# Stacking-fault energy in doped SiC: finite thickness of the electron sheet

## Problem

A planar stacking fault at $z=0$ in an n-type wafer binds $n_s$ electrons per area in one subband.

(a) Find $n_s$ and the effective fault energy for an electron sheet of zero thickness, and state where this assumption enters.

(b) Drop the assumption and derive the first correction.

(c) Evaluate it for a model of a 6H-SiC wafer with net donor density $N$ = 10¹⁹ cm⁻³.

(d) Bound the second-order terms.

**Premises.** SI units are used, with $e>0$.

- The wafer is in equilibrium at zero temperature, has uniform permittivity $\varepsilon$, and extends far beyond the depletion layers.
- The donors are partly compensated, so the Fermi level $F$ lies at the donor level in neutral material. The dopant charge density is $+eN$ for $|z|<w$ and zero outside.
- The subband has its bottom at $E_1$ and an even, normalised probability density $p(z)$. Its density of states, spin included, is $D=g_v m_\parallel/(\pi\hbar^2)$ for $g_v$ valleys of in-plane mass $m_\parallel$.
- $F$ and $E_1$ are taken at flat band, with $\Delta=F-E_1>0$.
- Electrons interact through the mean electrostatic field (Hartree approximation). The empty fault has energy $\gamma_0$ per area and carries no charge or dipole.

## Solution

### (a) The thin sheet

Neutrality gives $w=n_s/(2N)$. Moving $n_s$ electrons per area from the donors into the subband changes the energy per area by

$$\Omega=-\Delta\,n_s+\frac{n_s^2}{2D}+W. \tag{1}$$

The second term is the kinetic energy of filling the subband, and $W$ is the field energy. The effective fault energy is $\gamma_{\rm eff}=\gamma_0+\min\Omega$.

For $z\ge0$ let $t(z)=2\int_z^\infty p\,dz'$ be the fraction of the electrons farther than $z$ from the fault. Write $(y)_+=\max(y,0)$. Gauss's law gives the field $\mathcal E$, and the two sides contribute equally to $W$:

$$\varepsilon\mathcal E(z)=-e\left[N(w-z)_+-\frac{n_s}{2}\,t(z)\right],\qquad W=\varepsilon\int_0^\infty\mathcal E^2\,dz. \tag{2}$$

**The assumption enters in (2): zero thickness sets $t=0$ for $z>0$.** The confinement energy is already contained in $E_1$ and is unaffected by this step.

With $t=0$, the field energy is $W=e^2n_s^3/(24\varepsilon N)$. Then $\Omega$ is convex for $n_s>0$, and its minimum $n_0$ satisfies

$$F-E_1=\frac{n_0}{D}+\frac{e^2n_0^2}{8\varepsilon N}. \tag{3}$$

The last term is the band bending $U_0$ at $z=0$. The assumption thus places every electron at the top of the electrostatic barrier. Eliminating $\Delta$ from (1) gives

$$\gamma_{\rm eff}^{(0)}=\gamma_0-\frac{n_0^2}{2D}-\frac{e^2n_0^3}{12\varepsilon N}\equiv\gamma_0-G. \tag{4}$$

In terms of the length $a=2\varepsilon/(e^2D)$ and the depletion width $w_0=n_0/(2N)$, equations (3) and (4) read

$$w_0=\sqrt{a^2+\frac{2\varepsilon\Delta}{e^2N}}-a,\qquad G=\frac{e^2n_0^2}{4\varepsilon}\left(a+\frac23w_0\right). \tag{5}$$

### (b) The first correction

Keep $t$ in (2) and expand the square. In the cross term use $(w-z)_+=w-\min(z,w)$ and $Nw=n_s/2$:

$$W=\frac{e^2}{\varepsilon}\left[\frac{n_s^3}{24N}-\frac{\ell\,n_s^2}{4}+Nn_s\int_0^\infty\min(z,w)\,t\,dz\right],\qquad \ell=\int_0^\infty t\,(2-t)\,dz. \tag{6}$$

Since $0\le t\le1$, the length $\ell$ is positive; it measures the thickness of the sheet. For a profile of fixed shape and finite variance with $\ell\ll w$, the three terms are of relative order $1$, $\ell/w$ and $(\ell/w)^2$.

The first-order term is quadratic in $n_s$, like the filling term of (1). It therefore replaces $1/D$ by

$$\frac1{D^*}=\frac1D-\frac{e^2\ell}{2\varepsilon}=\frac{e^2}{2\varepsilon}(a-\ell),$$

and the steps of (a) give

$$F-E_1=\frac{n_s}{D^*}+\frac{e^2n_s^2}{8\varepsilon N},\qquad \gamma_{\rm eff}=\gamma_0-\frac{n_s^2}{2D^*}-\frac{e^2n_s^3}{12\varepsilon N}. \tag{7}$$

The thin-sheet curvature at the minimum is $\Omega''=e^2(a+w_0)/(2\varepsilon)$. Linearising the first equation of (7) about $n_0$ gives $\Omega''\,\delta n=e^2\ell n_0/(2\varepsilon)$, or

$$\frac{\delta n}{n_0}=\frac{\ell}{a+w_0}. \tag{8}$$

The thin-sheet energy is stationary with respect to both $n_s$ and the wave function, so changes in either affect it at second order. The first correction is therefore the $\ell$ term of (6), evaluated with $n_0$ and the flat-band profile:

$$\boxed{\;\delta\gamma=-\frac{e^2\ell\,n_0^2}{4\varepsilon},\qquad \frac{|\delta\gamma|}{G}=\frac{\ell}{a+\tfrac23w_0}\;} \tag{9}$$

A sheet of finite thickness holds more electrons and gives a lower fault energy. The expression for $\gamma_{\rm eff}$ in (7) is not stationary in $n_s$ and must be evaluated at the new root; inserting $n_0$ there would reverse the sign of (9).

### (c) Size in the model wafer

Represent the fault by the well $-(\hbar^2\kappa/m_z)\,\delta(z)$, where $m_z$ is the mass normal to the fault. Its single bound state lies $E_b=\hbar^2\kappa^2/(2m_z)$ below the conduction-band edge and has $p=\kappa\exp(-2\kappa|z|)$. Hence

$$t=\exp(-2\kappa z),\qquad \ell=\frac1\kappa-\frac1{4\kappa}=\frac{3}{4\kappa}.$$

The following parameters are assumed, so the results belong to the model:

- $\varepsilon/\varepsilon_0$ = 10 and $g_v$ = 3;
- $m_\parallel/m_e$ = 0.5 and $m_z/m_e$ = 1.5;
- $E_b$ = 0.3 eV and a donor level $E_d$ = 0.1 eV below the band edge;
- $\gamma_0$ = 3 mJ/m².

They give $\Delta=E_b-E_d$ = 0.20 eV, $a$ = 0.176 nm, $w_0$ = 4.53 nm, $U_0$ = 186 meV and $\ell$ = 0.218 nm.

| Quantity | Thin sheet | First correction | Sum |
|---|---|---|---|
| $n_s$ (cm⁻²) | 9.06 × 10¹² | 4.2 × 10¹¹ | 9.48 × 10¹² |
| $\gamma_{\rm eff}-\gamma_0$ (mJ/m²) | -1.90 | -0.13 | -2.03 |
| $\gamma_{\rm eff}$ (mJ/m²) | 1.10 | -0.13 | 0.97 |

The sheet density rises by 4.6 % and the electronic energy gain by 6.8 %. Because $G$ cancels more than half of $\gamma_0$, the fault energy falls by the larger fraction of 12 %. It stays positive, so enlarging the fault still costs energy.

The thin-sheet fault energy (4) is compared below with the value that includes the correction (9), as a function of $N$ at fixed $\gamma_0$ = 3 mJ/m², $\Delta$ = 0.20 eV, $a$ = 0.176 nm and $\ell$ = 0.218 nm. Both fall with doping, and the gap between them widens because $|\delta\gamma|$ grows as $n_0^2$. The corrected energy therefore reaches zero at a lower donor density than the thin sheet predicts, though both crossings lie above the density of the model wafer.

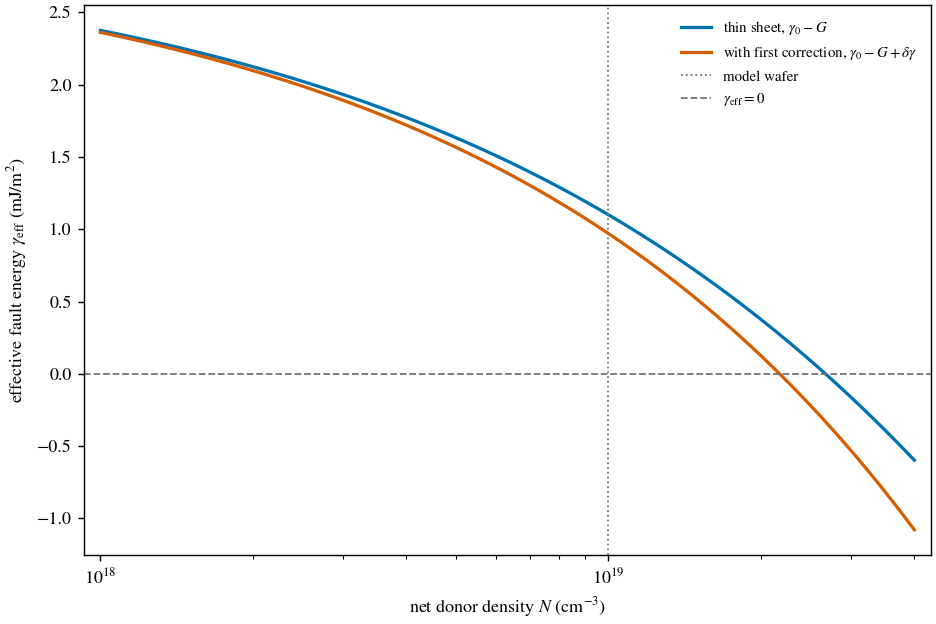

Here $\ell>a$. The correction therefore exceeds the filling term that (4) retains, $n_0^2/(2D)$ = 0.105 mJ/m², and $1/D^*$ is negative. The first equation of (7) still has a single positive root, because $\Delta>0$.

### (d) Second-order terms

The expansion parameter at fixed $E_b$ is $1/(\kappa w_0)$ = 0.064. Three terms arise at second order.

**Remainder of the field energy.** The last term of (6) is

$$\delta\gamma_a=\frac{e^2Nn_0}{4\varepsilon\kappa^2}\left[1-\exp(-2\kappa w_0)\right],$$

which equals 0.0056 mJ/m².

**Readjustment of the density.** The shift (8) contributes

$$\delta\gamma_b=-\tfrac12\Omega''\,\delta n^2=\frac{\ell}{a+w_0}\,\delta\gamma,$$

which equals −0.0060 mJ/m².

**Distortion of the wave function.** The electron's potential energy obeys $dU/dz=e\mathcal E$ with $U(\infty)=0$. Integrating (2) gives, for $|z|<w_0$,

$$U=U_0-u\,[x+\exp(-x)]+\frac{e^2Nz^2}{2\varepsilon},\qquad x=2\kappa|z|,\qquad u=\frac{U_0}{\kappa w_0}.$$

The term in $u$, produced by the electrons themselves, is the first-order perturbation. Since $U_0<\Delta<E_b$, it satisfies $u/E_b<1/(\kappa w_0)$.

With the ground-state weight $\exp(-x)$, the bracket has mean $3/2$ and variance $7/12$. The mean shifts the level by $-3u/2=-e^2\ell n_0/(2\varepsilon)$, which reproduces the new term in the first equation of (7).

All other states of the well lie at least $E_b$ above the level. In second-order perturbation theory the squared matrix elements to these states sum to the variance of the perturbation, so

$$-\frac{7n_0u^2}{12E_b}\le\delta\gamma_c\le0.$$

The lower limit is −0.0040 mJ/m².

The sum of the three terms lies between −0.0045 and −5 × 10⁻⁴ mJ/m², less than a twentieth of $\delta\gamma$ in magnitude. Under the stated premises and for $\kappa w_0\gg1$, the leading effect of the sheet thickness is given by (9): in the model wafer it lowers the fault energy by 0.13 mJ/m².